Dear colleague,

A droplet can remain pinned on a spinning wafer only if its contact line supplies the force that keeps it on its circular path. Here is that condition as a worked problem, so that you can turn a spin speed into a statement about which droplets cannot stay in place.

THE PROBLEM

A water droplet of volume V = 5 nL sits on a flat, horizontal wafer with a fluoropolymer coating. The wafer turns about a vertical axis at constant angular speed ω = 2πn, where n is the rotation rate. The droplet's centre of mass lies at r = 20 mm from the axis.

For the liquid, assume a density ρ = 1000 kg/m³ and a surface tension γ = 0.07 N/m. For the coating, assume an advancing angle θₐ = 120° and a receding angle θᵣ = 100°, with contact angles measured through the liquid. Assume also that on the resting wafer the droplet is a spherical cap with contact angle θ₀ = 110°, gravity being left out of that shape. These five values are assumed parameters, so the numerical results belong to the model and not to a measured coating.

Under rotation, take the footprint to be convex, with two straight sides parallel to the radial line through the centre of mass. The sides are joined by a front arc, facing away from the axis, and a rear arc, facing it. Assume that the transverse width w between the sides equals the diameter of the resting footprint.

(a) Derive a necessary condition for the droplet to remain pinned.

(b) Find w and the rotation rate above which pinning is impossible.

(c) Decide what the condition says at n₁ = 1500 and n₂ = 3000 revolutions per minute (rpm).

(d) At n₂, find the radius beyond which this droplet cannot be pinned, and the volume above which no droplet of the same resting shape can be pinned at the original radius.

THE PREMISES

By pinned I mean that all of the liquid is at rest in the frame turning with the wafer. The liquid has uniform density and surface tension and does not evaporate. The surrounding gas exerts a uniform pressure and no shear stress. The contact line has no line tension, and an element of it can stay at rest when its local contact angle θ satisfies

θᵣ ≤ θ ≤ θₐ.

THE SOLUTION

(a) The force balance

Work in the rotating frame, with the origin on the axis, z pointing upward and x pointing radially outward through the centre of mass. The Coriolis force vanishes because the liquid is at rest in this frame, and the force due to angular acceleration vanishes because ω is constant. The centrifugal force per unit volume has the x component ρω²x. By the definition of the centre of mass, the integral of x over the droplet is Vr, so the outward force is

f_c = ρω² ∫ x dV = ρVω²r.   (1)

This step holds whatever shape the droplet takes.

Now take as the body the liquid together with its free surface, cut off just above the solid. Its weight is vertical. A liquid at rest carries no shear stress, so the force on its flat base is vertical too. A uniform pressure has no resultant on a closed surface; the gas pressure on the free surface therefore has a resultant opposite to the one it would have on the base, and this is again vertical.

The remaining force is the surface tension acting across the cut. It pulls along the free surface, at right angles to the contact line and toward the solid. Let ν be the outward normal to the contact line in the wafer plane. An element of length dl then receives a downward force γ sin θ dl and a horizontal force γ cos θ dl along ν. Counting the holding force f_h as positive toward the axis, we have

f_h = −γ ∮ cos θ νₓ dl.   (2)

Slice the footprint into strips parallel to x, each of width dy. Since the footprint is convex, each strip meets the front arc once and the rear arc once. The product νₓ dl is the signed projection of a line element on the y direction: it equals +dy on the front arc, −dy on the rear arc and zero on the straight sides. Equation (2) becomes

f_h = γ ∫ [cos θ_rear(y) − cos θ_front(y)] dy,   (3)

where the integral runs across the width w.

The cosine decreases between 0 and π, so the pinning premise gives cos θ_rear ≤ cos θᵣ and cos θ_front ≥ cos θₐ. The integrand is therefore at most

Δ = cos θᵣ − cos θₐ,

and f_h is at most f_max = γwΔ. Equilibrium requires f_c = f_h, which gives the retention criterion

ρVω²r ≤ γw(cos θᵣ − cos θₐ).   (4)

Equality requires the whole front arc to stand at θₐ and the whole rear arc at θᵣ. The straight sides contribute no radial force, so the angle can pass continuously from one value to the other along them without reducing f_h.

Please read (4) as a necessary condition. We have balanced the total force, but have not shown that a free surface with these edge angles exists. Reaching the two limiting angles at single points does not give the full force. To see this, take for comparison a circular footprint of diameter w, with azimuth φ measured from its front, and prescribe

cos θ = (cos θᵣ + cos θₐ)/2 − (Δ/2) cos φ.

This has θ = θₐ at the front point and θ = θᵣ at the rear point. With νₓ = cos φ and dl = (w/2) dφ, the constant term in (2) integrates to zero. The integral of cos²φ over a full turn is π, which leaves f_h = (π/4)γwΔ, less than f_max.

(b) The width and the limiting speed

A spherical cap cut from a sphere of radius R has height H = R(1 − cos θ₀) and footprint diameter w = 2R sin θ₀. At depth u below its top, the horizontal section has area π(2Ru − u²). Integrating from u = 0 to H gives

V = πH²(R − H/3) = (π/3)R³(1 − cos θ₀)²(2 + cos θ₀).

Eliminating R, we obtain

w = k V^(1/3),
k = 2 sin θ₀ [3/(π(1 − cos θ₀)²(2 + cos θ₀))]^(1/3).   (5)

For our angle k = 1.285. With V = 5.00 × 10⁻¹² m³,

w = 1.285 × 1.710 × 10⁻⁴ m = 0.220 mm.

The hysteresis factor is

Δ = (−0.174) − (−0.500) = 0.326,

so the bound on the holding force is

f_max = 0.07 N/m × 2.20 × 10⁻⁴ m × 0.326 = 5.02 × 10⁻⁶ N.

The droplet's mass is ρV = 5.00 × 10⁻⁹ kg. Solving (4) for the angular speed gives ω ≤ ω_max, where

ω_max = √[γwΔ/(ρVr)]   (6)
= √[5.02 × 10⁻⁶ N / (5.00 × 10⁻⁹ kg × 0.0200 m)]
= 224 rad/s.

The units agree because N/(kg m) = s⁻². The corresponding rotation rate is

n_max = ω_max/(2π) = 35.7 s⁻¹ = 2140 rpm.

Above this rate the model droplet cannot remain pinned.

(c) The two trial speeds

At n₁ the angular speed is 157 rad/s, and (1) gives f_c = 2.47 × 10⁻⁶ N. The ratio f_c/f_max is 0.491, below one, so the criterion allows pinning without guaranteeing it.

Suppose that you do find the droplet pinned at n₁, with the width found above. You can then read (4) as a lower bound on the hysteresis, without using the assumed values of θₐ and θᵣ:

cos θᵣ − cos θₐ ≥ ρVω²r/(γw) = 0.160.

At n₂ the angular speed is 314 rad/s and f_c = 9.87 × 10⁻⁶ N. The ratio f_c/f_max is now 1.97, above one. No distribution of contact angles between θᵣ and θₐ can hold a droplet of this width in place.

(d) The limiting radius and volume

At fixed volume and width, the centrifugal force grows in proportion to r while f_max stays the same. Pinning at n₂ therefore requires r ≤ r_max, with

r_max = γwΔ/(ρVω²)
= 5.02 × 10⁻⁶ N / [5.00 × 10⁻⁹ kg × (314 s⁻¹)²]
= 10.2 mm.

For other volumes with the same resting angle and the same assumption on the width, insert (5) into (4). This gives V^(2/3) ≤ γkΔ/(ρω²r), so pinning requires V ≤ V_max, with

V_max = [γkΔ/(ρω²r)]^(3/2).

At n₂ and r = 20 mm the bracket equals 1.49 × 10⁻⁸ m², and V_max = 1.81 × 10⁻¹² m³ = 1.81 nL. Larger droplets cannot remain pinned there.

The same substitution turns (6) into

ω_max = √(γkΔ/ρ) V^(−1/3) r^(−1/2).

For a droplet of one eighth the volume, or for the same droplet at one quarter of the radius, criterion (4) therefore rules out pinning above twice the limiting rate found in (b), that is, 4280 rpm.

The plot below shows the limiting rate n_max against volume on logarithmic axes, at r = 5, 20 and 80 mm, with ρ, γ and the three contact angles held at their assumed values. Above each sloping line pinning at that radius is impossible; below it the criterion allows pinning without guaranteeing it. The line for r = 20 mm passes between n₁ and n₂ at our droplet's volume of 5 nL, and it crosses n₂ at V_max = 1.81 nL.

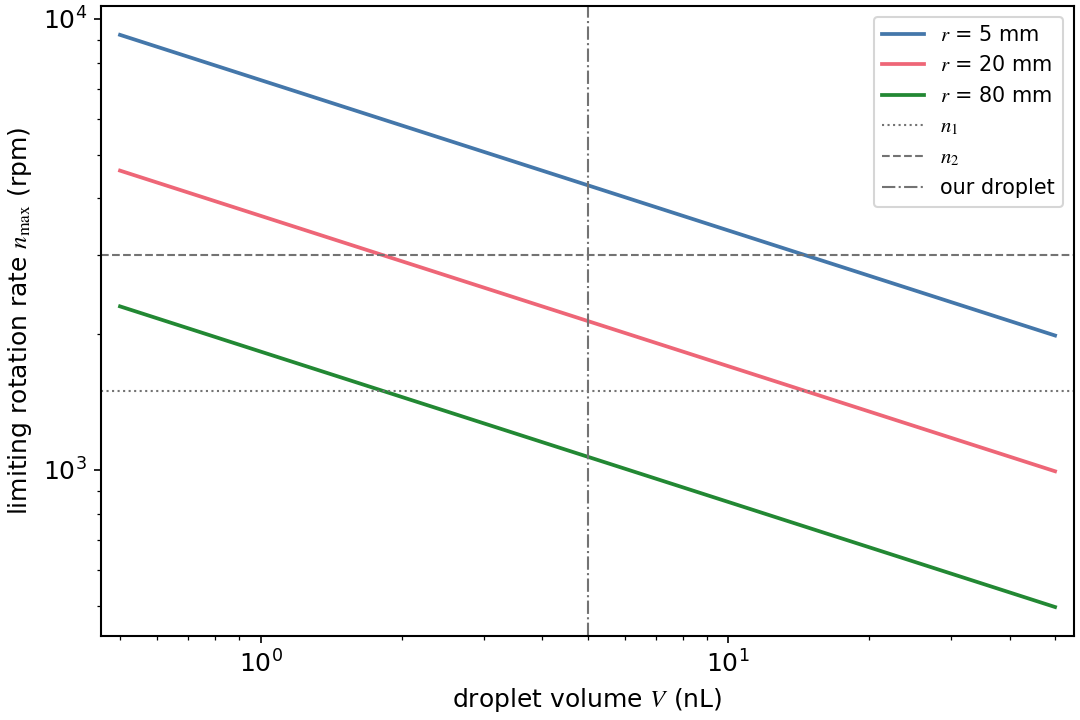

With best regards,
Your colleague in theory